**Exercise.** A particle of unit mass in the potential $V=\omega^2x^2/2$ is projected in imaginary time with the split propagator

$$W=e^{-\tau V/2}\,e^{-\tau T}\,e^{-\tau V/2},$$

where $T$ is the kinetic energy and $\tau$ the time step. There is no importance sampling and no statistical noise. The leading eigenvalue of $W$ is $e^{-\tau E_W}$, which defines the energy $E_W$; the true ground-state energy is $\omega/2$. Hartree atomic units are used.

1. At the smallest time step marked in panel (a), compare the salmon triangle with the yellow square. What power of $\omega$ does the error follow at fixed $\tau$? Explain it from the slope of the curves and the collapse in panel (b).
2. A new oscillator has $\omega=6$ hartree. It is run at $\tau=1$ and $0.5$ hartree$^{-1}$, and the two energies are extrapolated to $\tau=0$ assuming an error proportional to $\tau^2$. What energy results, and how far is it from the true one?
3. Which $\tau$ brings the error of a single run for this oscillator down to 0.006 hartree? By what factor must $\tau$ shrink if $\omega$ doubles and the absolute tolerance stays the same?

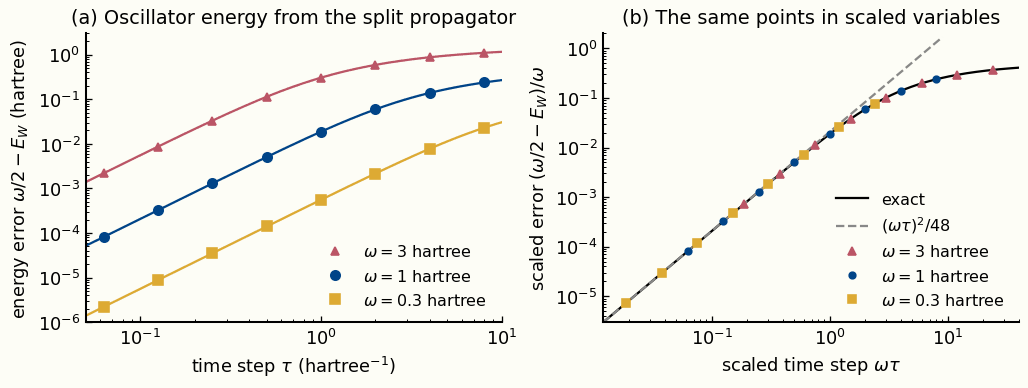

**Solution.**

1. The two markers lie three decades apart, while $\omega$ differs by one decade: the error grows as $\omega^3$. With $\hbar=m=1$, $\omega$ is the only energy scale in the Hamiltonian, so the error must have the form $\omega F(\omega\tau)$. That is the collapse in panel (b). On the left of panel (a) the error rises by two decades per decade of $\tau$, so $F\propto(\omega\tau)^2$, and the prefactor $\omega$ supplies the third power.

2. The runs sit at $\omega\tau=6$ and $3$, where panel (b) already has salmon triangles. Their heights are about 0.20 and 0.10. Multiplied by $\omega=6$, the errors are 1.2 and 0.6 hartree, so $E_W\approx1.8$ and $2.4$ hartree. The extrapolation gives
$$\frac{4\times2.4-1.8}{3}=2.6\ \text{hartree},$$
still 0.4 hartree below the true 3 hartree. Halving $\tau$ has only halved the error, whereas the extrapolation formula relies on a fourfold reduction. Both runs lie where the black curve has bent away from the dashed line.

3. The scaled tolerance is $0.006/6=10^{-3}$. At that height the black and dashed curves coincide, so
$$\omega\tau=\sqrt{48\times10^{-3}}\approx0.22,\qquad \tau\approx0.037\ \text{hartree}^{-1}.$$
In this regime the absolute error is $\omega^3\tau^2/48$. Keeping it fixed requires $\tau\propto\omega^{-3/2}$, so doubling $\omega$ shrinks the step by $2^{3/2}\approx2.8$. Keeping $\omega\tau$ fixed would preserve only the relative error; the absolute error would double.